# How a carbon profile responds when CO uptake is steady

A Czochralski crystal is grown from a clean polysilicon charge. The melt contains no carbon when growth starts, but it absorbs carbon from CO at a steady rate. Five changes are proposed, one at a time:

1. The uptake rate is halved.
2. The crystal is grown faster.
3. A larger charge is melted.
4. The melt is held before growth begins.
5. The uptake is stopped partway through growth.

Which way does the carbon concentration in the crystal move in each case, and by how much?

## The model and its result

Let $g$ be the solidified fraction of the initial melt volume $V_0$. The premises are:

- Solid and melt have equal densities, so the remaining melt volume is $V_0(1-g)$.
- The melt is completely mixed, with carbon concentration $C$ in atoms per volume.
- The solid forms with concentration $C_s=kC$, where $k$ is constant and $0<k<1$. Carbon does not move in the solid afterwards.
- The melt gains $J$ carbon atoms per unit time, net of any loss to the gas. $J$ does not depend on $C$.
- The crystal is a cylinder of cross-section $A$ that lengthens at a constant rate $v$.

The solidified fraction grows as $dg/dt=Av/V_0$. The number of atoms gained per unit solidified fraction is therefore $F=JV_0/(Av)$, and

$$f\equiv\frac{F}{V_0}=\frac{J}{Av}.$$

The melt holds $N=CV_0(1-g)$ carbon atoms. Freezing a fraction $dg$ removes $kCV_0\,dg$ of them, so

$$\frac{dN}{dg}=F-\frac{kN}{1-g}.$$

Without uptake, this equation gives $N\propto(1-g)^k$. Of the atoms that enter at $g'$, the share $[(1-g)/(1-g')]^k$ is thus still in the melt at $g$. Adding the initial atoms $C_0V_0$ and all later arrivals gives

$$N=C_0V_0(1-g)^k+F\int_0^g\left(\frac{1-g}{1-g'}\right)^k dg'.$$

The integral equals $[(1-g)^k-(1-g)]/(1-k)$. Division by $V_0(1-g)$ and multiplication by $k$ yield

$$C_s(g)=kC_0(1-g)^{k-1}+\frac{kf}{1-k}\left[(1-g)^{k-1}-1\right].$$

For the clean charge, $C_0=0$ and the second term remains. Two of its properties help with the predictions:

- **It is proportional to $f$.** The charge volume does not appear separately once $J$, $A$ and $v$ are fixed.
- **It is convex and starts from zero.** Its slope is $kf(1-g)^{k-2}$, which is positive and increases with $g$.

The integral supplies a third tool. An atom that arrives at $g'$ contributes to the concentration at $g$ with a weight proportional to $(1-g')^{-k}$. Later arrivals weigh more, because less of their number has been frozen out.

## The reference run

The model crystal has a diameter of 20 cm and lengthens at 0.002 cm/s. The initial melt volume is 40000 cm³. The segregation coefficient is assumed to be $k=$ 0.07, and the uptake rate is assumed to be $J=$ 10¹⁶ atoms/s. All results below belong to this model.

These inputs give $f=$ 1.59 × 10¹⁶ cm⁻³. Freezing the whole melt would take $t_0=V_0/(Av)=$ 6.37 × 10⁴ s and produce a length $L_0=V_0/A=$ 127 cm.

The crystal then contains 1.23 × 10¹⁴ cm⁻³ of carbon at $g=$ 0.1 and 4.15 × 10¹⁵ cm⁻³ at $g=$ 0.8. These are the reference values.

## Change 1: the uptake rate is halved

**Reasoning.** With $C_0=0$, every carbon atom in the crystal came from the uptake. Halving $J$ halves $f$, so the concentration halves at every $g$.

The usable fraction of the crystal responds differently. Suppose that carbon must stay below a limit $C_{\text{lim}}$. Halving the profile has the same effect as doubling the limit on the old profile. Since that profile is convex and starts from zero, it reaches twice the concentration before $g$ has doubled. The usable fraction grows, but by less than a factor of two.

**Calculation.** Setting $C_s=C_{\text{lim}}$ and solving for $g$ gives

$$g_{\text{lim}}=1-\left[1+\frac{(1-k)C_{\text{lim}}}{kf}\right]^{-1/(1-k)}.$$

For a limit of 2 × 10¹⁵ cm⁻³, the usable fraction rises from 0.652 to 0.794, a factor of 1.22. The concentration at $g=$ 0.8 falls from 4.15 × 10¹⁵ to 2.08 × 10¹⁵ cm⁻³.

## Change 2: the crystal grows faster

The lengthening rate is multiplied by 1.25. The diameter, $J$ and $k$ stay the same.

**Reasoning.** The crystal reaches any given $g$ sooner, so the melt has had less time to absorb carbon. The concentration must fall. As uptake is the sole source, the fall follows the growth time: both are divided by the same factor.

**Calculation.** Since $f=J/(Av)$, the whole profile is divided by 1.25. This is a reduction of 20 % at every $g$. At $g=$ 0.8 the concentration becomes 3.32 × 10¹⁵ cm⁻³.

A larger cross-section at the same $v$ and $J$ acts in the same way, because $A$ and $v$ enter $f$ as a product.

## Change 3: a larger charge

The initial melt volume is multiplied by 1.5. The diameter, lengthening rate and $J$ stay the same.

**Reasoning.** A larger melt dilutes the carbon, but it also takes longer to freeze. At a given $g$, the time elapsed and the melt volume have both grown by the same factor. The two effects cancel, and $C_s(g)$ does not change.

At a given distance $z$ from the seed end, the answer is different. There the time elapsed is unchanged, while the melt is larger. The position now corresponds to a smaller solidified fraction, $g=zA/V_0$. Convexity then makes the concentration fall by more than the factor by which the volume grew.

**Calculation.** At $z=$ 80 cm, the solidified fraction drops from 0.628 to 0.419. The carbon concentration drops from 1.81 × 10¹⁵ to 7.87 × 10¹⁴ cm⁻³, which is a division by 2.30.

The usable fraction $g_{\text{lim}}$ is unchanged, so the usable length $g_{\text{lim}}V_0/A$ grows in proportion to the charge. For the limit used in Change 1, it increases from 83.0 to 125 cm.

The comparison therefore needs a stated position. "No change" is correct at equal solidified fraction, and "less carbon" is correct at equal length.

## Change 4: a hold before growth

The molten charge waits for $t_h=$ 10000 s before the crystal starts to grow. Uptake continues at the same $J$ during the hold.

**Reasoning.** The hold adds carbon, so the concentration rises everywhere. The relative rise is greatest near the seed end, where little carbon has arrived during growth.

Its size can be bounded by counting atoms. The hold supplies $Jt_h$ atoms, and growth up to $g$ supplies $Jgt_0$. Their ratio is $t_h/(gt_0)$. The atoms from the hold have the lowest weight, because they have been exposed to freezing from the beginning. The relative rise must therefore be less than this ratio.

**Calculation.** Growth starts with $C_0=Jt_h/V_0=$ 2.50 × 10¹⁵ cm⁻³ in the melt. The first term of the profile is no longer zero. Dividing it by the second gives the relative rise

$$\frac{\Delta C_s}{C_s}=\frac{(1-k)\,t_h/t_0}{1-(1-g)^{1-k}}.$$

The uptake rate has cancelled: it scales both contributions equally.

| Position | Bound from atom count | Calculated rise |
|---|---:|---:|
| $g=$ 0.1 | 157 % | 157 % |
| $g=$ 0.8 | 19.6 % | 18.8 % |

The absolute rise, $kC_0(1-g)^{k-1}$, has the opposite trend. It increases from 1.93 × 10¹⁴ cm⁻³ at the first position to 7.82 × 10¹⁴ cm⁻³ at the second.

Carbon brought in by the polysilicon enters through the same $C_0$. A charge that gives the melt 2.50 × 10¹⁵ cm⁻³ at the start has the same effect on the profile as this hold.

## Change 5: the uptake stops partway

The uptake is steady until $g_1=$ 0.5 and zero from then on. Growth continues as before.

**Reasoning.** The crystal frozen before $g_1$ is unaffected. Beyond $g_1$, the concentration is lower than in the reference run, since the later arrivals are missing.

At $g>g_1$, the atoms supplied before the stop make up a share $g_1/g$ of the reference supply. They are the earlier arrivals and have the lower weights. The concentration that remains must therefore be less than $g_1/g$ of the reference value.

Stopping the supply does not make the profile level off. With $k<1$, freezing still rejects carbon into a shrinking melt, so the concentration continues to rise.

**Calculation.** Ending the arrival integral at $g_1$ gives, for $g>g_1$,

$$C_s(g)=\frac{kf}{1-k}(1-g)^{k-1}\left[1-(1-g_1)^{1-k}\right].$$

At $g=$ 0.8, the concentration is 2.54 × 10¹⁵ cm⁻³. This is 61.2 % of the reference value, below the bound of 62.5 %. It is also higher than the 1.08 × 10¹⁵ cm⁻³ frozen in at the moment when the uptake stopped.

## The responses side by side

All concentrations in this table are taken at the same solidified fraction, $g=$ 0.8.

| Change | Carbon in the crystal (cm⁻³) | Change from reference |
|---|---:|---:|
| Reference run | 4.15 × 10¹⁵ | none |
| Uptake rate halved | 2.08 × 10¹⁵ | −50 % |
| Growth rate × 1.25 | 3.32 × 10¹⁵ | −20 % |
| Charge volume × 1.5 | 4.15 × 10¹⁵ | none |
| Hold of 10000 s | 4.94 × 10¹⁵ | +18.8 % |
| Uptake stopped at $g_1=$ 0.5 | 2.54 × 10¹⁵ | −38.8 % |

The signs follow from one question: how many carbon atoms have entered the melt by the time it reaches the chosen position, and in what volume are they dissolved? The sizes also depend on when those atoms arrived, through the weight $(1-g')^{-k}$.

The hold lifts the carbon profile at every solidified fraction, while halving the uptake or growing faster lowers it throughout. Stopping the uptake leaves the profile unchanged up to $g_1=$ 0.5, after which it rises more slowly than the reference. The curves show $C_s(g)$ for the changes in the table, with $k=$ 0.07 and a crystal diameter of 20 cm in every case.

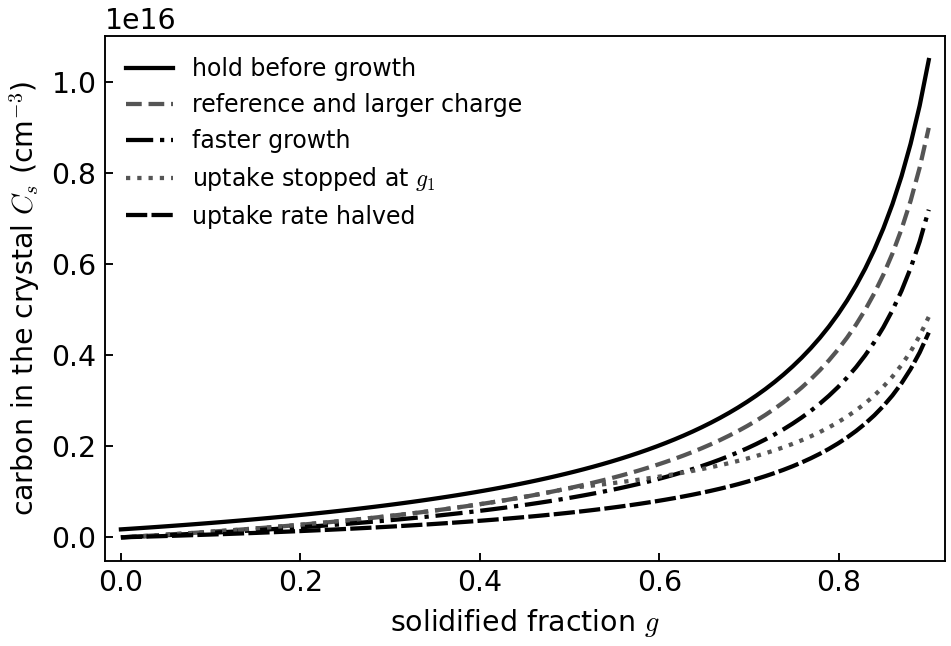

